# Appendix A. The Aharonov–Bohm propagator in the punctured plane

## A.1 Premises and conventions

A spinless, nonrelativistic particle of mass $m$ and charge $q$ moves in a horizontal plane with polar coordinates $(r,\varphi)$, the angle increasing counterclockwise as seen from above. A line of zero radius carries the magnetic flux $\Phi$ upward through the origin, and no other field acts. We choose the gauge and define the dimensionless flux by

$$
\mathbf A=\frac{\Phi}{2\pi r}\,\mathbf e_\varphi ,\qquad \alpha=\frac{q\Phi}{2\pi\hbar}. \tag{A1}
$$

The Hamiltonian is $H=(-i\hbar\nabla-q\mathbf A)^2/2m$, acting on single-valued wave functions. We seek $K=\langle\mathbf r|e^{-iHT/\hbar}|\mathbf r'\rangle$ for $r,r'>0$ and $T>0$, and write $\Delta\varphi=\varphi-\varphi'$. The sum over paths is defined as a Wiener integral in imaginary time $\tau>0$, with no contact interaction at the origin, and is then continued to $\tau=iT$.

## A.2 Decomposition into winding classes

By (A1), $q\mathbf A\cdot\dot{\mathbf r}=\hbar\alpha\dot\varphi$, so the action of a path is

$$
S=\int_0^T\frac m2\,\dot{\mathbf r}^2\,dt+\hbar\alpha\Theta,\qquad \Theta=\int_0^T\dot\varphi\,dt . \tag{A2}
$$

A planar Brownian path that starts away from the origin misses it with probability one, so the swept angle $\Theta$ is defined. For fixed end points $\Theta=\Delta\varphi+2\pi n$, where the integer $n$ labels the homotopy class of the path in the punctured plane.

The factor $e^{i\alpha\Theta}$ is the same for all paths of a class and is independent of how they are parametrised in time. The imaginary-time propagator is therefore

$$
K_E=\sum_{n=-\infty}^{\infty}e^{i\alpha(\Delta\varphi+2\pi n)}\,P(r,r',\Delta\varphi+2\pi n;\tau), \tag{A3}
$$

where $P(r,r',\Theta;\tau)\ge0$ is the free Wiener weight of the paths that sweep the angle $\Theta$. At $\alpha=0$ the classes add up to the free Gaussian kernel:

$$
\sum_nP(r,r',\Delta\varphi+2\pi n;\tau)=C\,e^{z\cos\Delta\varphi}, \tag{A4}
$$

$$
C=\frac{m}{2\pi\hbar\tau}\exp\left[-\frac{m(r^2+r'^2)}{2\hbar\tau}\right],\qquad z=\frac{mrr'}{\hbar\tau}.
$$

## A.3 The weight of one class

Letting $\Theta$ run over the whole real axis lifts the paths to the covering surface of the punctured plane. This surface is locally identical to the plane, so $P$ obeys the free diffusion equation

$$
\partial_\tau P=\frac{\hbar}{2m}\left(\partial_r^2+\frac1r\partial_r+\frac1{r^2}\partial_\Theta^2\right)P, \tag{A5}
$$

with $P\to\delta(r-r')\,\delta(\Theta)/r$ as $\tau\to0$. Since $\Theta$ is not periodic, its conjugate variable $\lambda$ is continuous:

$$
P=\int_{-\infty}^{\infty}\frac{d\lambda}{2\pi}\,e^{i\lambda\Theta}g_\lambda,\qquad g_\lambda=\int_{-\infty}^{\infty}d\Theta\,e^{-i\lambda\Theta}P .
$$

Each component satisfies

$$
\partial_\tau g_\lambda=\frac{\hbar}{2m}\left(\partial_r^2+\frac1r\partial_r-\frac{\lambda^2}{r^2}\right)g_\lambda \tag{A6}
$$

and starts from $\delta(r-r')/r$.

The positivity of $P$ fixes the boundary condition at the origin. It implies $|g_\lambda|\le g_0$, and integrating (A4) over one period of $\Delta\varphi$ gives $g_0=2\pi C I_0(z)$, with $I_\nu$ the modified Bessel function. Hence $g_\lambda$ stays bounded as $r\to0$.

The separated solutions of (A6) are $e^{-\hbar\kappa^2\tau/2m}$ times the Bessel functions $J_\nu(\kappa r)$ or $Y_\nu(\kappa r)$, with $\nu=|\lambda|$. Boundedness excludes $Y_\nu$. Hankel's closure relation, $\int_0^\infty\kappa J_\nu(\kappa r)J_\nu(\kappa r')\,d\kappa=\delta(r-r')/r$, then shows that the initial condition is met by

$$
g_\lambda=\int_0^\infty\kappa\,e^{-p\kappa^2}J_\nu(\kappa r)J_\nu(\kappa r')\,d\kappa,\qquad p=\frac{\hbar\tau}{2m}.
$$

This is Weber's second exponential integral, which for $p>0$ and $\nu>-1$ equals

$$
g_\lambda=\frac1{2p}\exp\left(-\frac{r^2+r'^2}{4p}\right)I_\nu\!\left(\frac{rr'}{2p}\right)=2\pi C\,I_{|\lambda|}(z).
$$

The weight of a class is thus

$$
P(r,r',\Theta;\tau)=C\int_{-\infty}^{\infty}d\lambda\,e^{i\lambda\Theta}I_{|\lambda|}(z). \tag{A7}
$$

## A.4 Sum over the classes

Inserting (A7) into (A3) and substituting $u=\lambda+\alpha$ gives

$$
K_E=C\sum_n\int_{-\infty}^{\infty}du\,e^{2\pi inu}F(u),\qquad F(u)=e^{iu\Delta\varphi}I_{|u-\alpha|}(z).
$$

The function $F$ is continuous, and it decays faster than any power of $|u|$ because

$$
|I_\nu(z)|\le\frac{|z/2|^\nu\,e^{|\mathrm{Re}\,z|}}{\Gamma(\nu+1)},\qquad \nu\ge0 . \tag{A8}
$$

The sum over $n$ converges absolutely by (A4). Poisson's summation formula therefore applies and replaces the sum of integrals by the sum of $F(l)$ over the integers $l$:

$$
K_E=C\,W(z,\Delta\varphi),\qquad W=\sum_{l=-\infty}^{\infty}e^{il\Delta\varphi}I_{|l-\alpha|}(z). \tag{A9}
$$

By (A8) this series converges locally uniformly for $\mathrm{Re}\,\tau\ge0$, $\tau\ne0$, so it can be continued term by term to $\tau=iT$. The propagator is

$$
\boxed{K=\frac{m}{2\pi i\hbar T}\exp\left[\frac{im(r^2+r'^2)}{2\hbar T}\right]\sum_{l=-\infty}^{\infty}e^{il\Delta\varphi}\,I_{|l-\alpha|}\!\left(\frac{mrr'}{i\hbar T}\right)} \tag{A10}
$$

with the Bessel functions on their principal branch, $\arg z=-\pi/2$.

At $\alpha=0$ the generating function $\sum_le^{il\Delta\varphi}I_{|l|}(z)=e^{z\cos\Delta\varphi}$ returns the free propagator. Shifting $l$ by an integer $N$ gives

$$
K_{\alpha+N}=e^{iN\Delta\varphi}K_\alpha . \tag{A11}
$$

Thus $|K|$ is periodic in the flux with period $2\pi\hbar/|q|$, and an integer $\alpha$ multiplies the free propagator by a phase. It remains to treat $0<\alpha<1$.

## A.5 Direct and diffracted waves

Let $0<\alpha<1$, $|\Delta\varphi|<\pi$ and $\mathrm{Re}\,z>0$. We insert into (A9) Schläfli's representation

$$
I_\nu(z)=\frac1\pi\int_0^\pi e^{z\cos t}\cos\nu t\,dt-\frac{\sin\pi\nu}{\pi}\int_0^\infty e^{-z\cosh s-\nu s}\,ds .
$$

For $\nu=|l-\alpha|$ the first term equals $(2\pi)^{-1}\int_{-\pi}^{\pi}e^{z\cos t+i\alpha t}e^{-ilt}\,dt$. It is the $l$th Fourier coefficient of $e^{z\cos t+i\alpha t}$, which is smooth on $(-\pi,\pi)$. By Dirichlet's theorem the symmetric sum over $l$ reproduces this function at $t=\Delta\varphi$.

In the second term, $\sin\pi|l-\alpha|$ equals $(-1)^l\sin\pi\alpha$ for $l\le0$ and $(-1)^{l+1}\sin\pi\alpha$ for $l\ge1$. The two ranges give geometric series:

$$
\sum_le^{il\Delta\varphi}\sin(\pi|l-\alpha|)\,e^{-|l-\alpha|s}=\sin\pi\alpha\left[\frac{e^{-\alpha s}}{1+e^{-s-i\Delta\varphi}}+\frac{e^{\alpha s}}{1+e^{s-i\Delta\varphi}}\right].
$$

For $|\Delta\varphi|<\pi$ the denominators stay away from zero, and each partial sum is bounded by twice the modulus of its limit. Dominated convergence then permits summation under the integral. The second fraction is the first with $s\to-s$, so the two combine into one integral over the real axis:

$$
W=e^{z\cos\Delta\varphi+i\alpha\Delta\varphi}-\frac{\sin\pi\alpha}{\pi}\int_{-\infty}^{\infty}\frac{e^{-z\cosh s-\alpha s}}{1+e^{-s-i\Delta\varphi}}\,ds . \tag{A12}
$$

Apart from $e^{-z\cosh s}$, the integrand decays as $e^{-\alpha s}$ for $s\to+\infty$ and as $e^{(1-\alpha)s}$ for $s\to-\infty$. Hence (A12) extends by continuity to imaginary $z$. Its first term gives the free propagator times the flux phase of the straight path, and its second term is the diffracted wave.

## A.6 Scattering cross section

Place the source at $\varphi'=\pi$ and write $\varphi=\theta$ with $0<\theta<2\pi$. Then $\theta$ is measured from the forward direction, and $\Delta\varphi=\theta-\pi$. Let $r'$ and $T$ tend to infinity at fixed $k=mr'/\hbar T$, so that $z=-ikr$ and $e^{imr^2/2\hbar T}\to1$.

We divide (A10) by $(m/2\pi i\hbar T)\,e^{imr'^2/2\hbar T}$, which is independent of the point of observation. With $I_\nu(-ix)=e^{-i\pi\nu/2}J_\nu(x)$ the limit is

$$
\psi=W(-ikr,\theta-\pi)=\sum_le^{il(\theta-\pi)}e^{-i\pi|l-\alpha|/2}J_{|l-\alpha|}(kr). \tag{A13}
$$

By Bessel's equation each term satisfies

$$
(-i\hbar\nabla-q\mathbf A)^2\psi=\hbar^2k^2\psi , \tag{A14}
$$

and (A12) becomes

$$
\psi=e^{ikr\cos\theta+i\alpha(\theta-\pi)}-\frac{\sin\pi\alpha}{\pi}\int_{-\infty}^{\infty}\frac{e^{ikr\cosh s-\alpha s}}{1-e^{-s-i\theta}}\,ds .
$$

The phase of the integrand is stationary at $s=0$, over a width $(kr)^{-1/2}$. The nearest pole lies at the distance $\theta_*=\min(\theta,2\pi-\theta)$ from this point. We take $r\to\infty$ at fixed $\theta$, so that $kr\gg1$ and $kr\theta_*^2\gg1$. The method of stationary phase then gives the integral as $\sqrt{2\pi/kr}\,e^{ikr+i\pi/4}$ times $1/(1-e^{-i\theta})=e^{i\theta/2}/[2i\sin(\theta/2)]$. Therefore

$$
\psi\simeq e^{ikr\cos\theta+i\alpha(\theta-\pi)}+f(\theta)\frac{e^{ikr}}{\sqrt r},\qquad
f(\theta)=\frac{e^{3\pi i/4}\,e^{i\theta/2}\sin\pi\alpha}{\sqrt{2\pi k}\,\sin(\theta/2)} . \tag{A15}
$$

The probability current is $\mathbf j=m^{-1}\mathrm{Re}[\psi^*(-i\hbar\nabla-q\mathbf A)\psi]$. In the first term of (A15) the gradient of the phase $\alpha(\theta-\pi)$ cancels the vector potential, leaving a uniform current $\hbar k/m$ in the forward direction. The second term carries the flux $(\hbar k/m)|f|^2d\theta$ through the arc $r\,d\theta$. Their ratio defines the differential cross section, a length per unit angle:

$$
\boxed{\frac{d\sigma}{d\theta}=|f|^2=\frac{\sin^2\pi\alpha}{2\pi k\,\sin^2(\theta/2)}} \tag{A16}
$$

By (A11), an integer shift of $\alpha$ changes $f$ by a phase, and an integer $\alpha$ produces no diffracted wave. Equation (A16) thus holds for every real $\alpha$ and $0<\theta<2\pi$.

The figure compares the far-field result (A16), multiplied by $k$, with the exact $kr\,|\psi_d|^2$ at $kr$ = 10, 100 and 1000, where $\psi_d$ is the diffracted wave, the second term of (A12). The flux is fixed at $\alpha=1/2$, for which the substitution $t=\sinh(s/2)$ reduces the integral to $|\psi_d|=|\mathrm{erfc}[(1-i)\sqrt{kr}\,\sin(\theta/2)]|$. The exact curves follow (A16) where $kr\theta^2\gg1$, but level off at the finite value $kr$ toward the forward direction, where (A16) diverges.

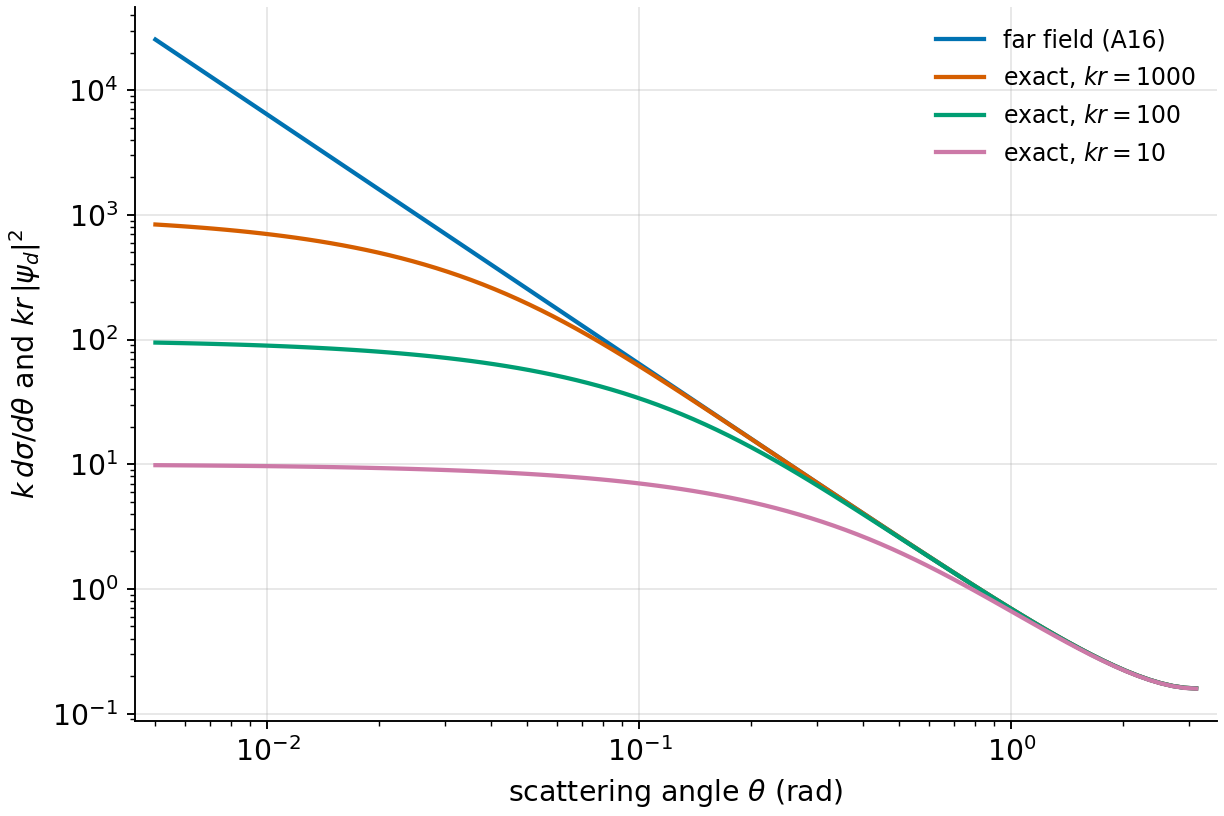

## A.7 Numerical illustration: electrons passing an iron whisker

Electrons ($q=-e$) of kinetic energy $E_k$ = 150 keV travel at right angles to a magnetised whisker. We treat them as spinless particles obeying the Klein–Gordon equation. Its stationary form,

$$
\left[c^2(-i\hbar\nabla-q\mathbf A)^2+m^2c^4\right]\psi=(E_k+mc^2)^2\psi ,
$$

is (A14) with

$$
\hbar ck=\sqrt{E_k(E_k+2mc^2)} .
$$

Its spatial current is proportional to $\mathbf j$, so (A13), (A15) and (A16) carry over with this wave number, $k$ = 2.12 × 10¹² m⁻¹.

The model whisker is an infinitely long, uncharged cylinder, uniformly magnetised upward along its axis. It has an assumed radius $a$ = 15 nm and an assumed atom density $\rho$ = 8.5 × 10²⁸ m⁻³, so the results below are those of the model. Each atom carries the spin moment of bcc iron, $\mu_{\rm Fe}$ = 2.13 $\mu_B$ (compiled value, Ekholm 2018).

The field vanishes outside the cylinder and equals $B=\mu_0\rho\mu_{\rm Fe}$ = 2.11 T inside. The flux is $\Phi=\pi a^2B$ = 1.49 × 10⁻¹⁵ Wb, which gives $\alpha$ = −0.361 and $\sin^2\pi\alpha$ = 0.820. For a line carrying this flux, (A16) at $\theta$ = 1.0 × 10⁻⁶ rad yields

$d\sigma/d\theta$ = 0.246 m/rad.

The far-field premise of (A15) requires distances large compared with $1/k\theta^2$ = 0.471 m.

To relate this value to a cylinder with $ka$ = 3.19 × 10⁴, we assume that its interior alters the partial waves with impact parameter $|l|/k\le a$ and leaves the others unchanged. From $J_\nu(x)\simeq\sqrt{2/\pi x}\,\cos(x-\pi\nu/2-\pi/4)$, the outgoing part of the $l$th term of (A13) is

$$
\frac{e^{ikr-i\pi/4}}{\sqrt{2\pi kr}}\,S_l\,e^{il\theta},\qquad S_l=e^{i\pi(l-|l-\alpha|)} .
$$

An axially symmetric cylinder conserves $l$ and creates no particles, so an altered $S_l$ has modulus at most 1 and differs from the original by at most 2. At most $2ka+1$ terms are altered. The change $\delta f$ of the amplitude therefore obeys

$$
\frac{|\delta f|}{|f|}\le\eta=\frac{2(2ka+1)\sin(\theta/2)}{|\sin\pi\alpha|} .
$$

At the chosen angle $\eta$ = 0.070. The cross section of the model whisker lies between $(1-\eta)^2$ and $(1+\eta)^2$ times the flux-line value, that is, between 0.212 and 0.282 m/rad.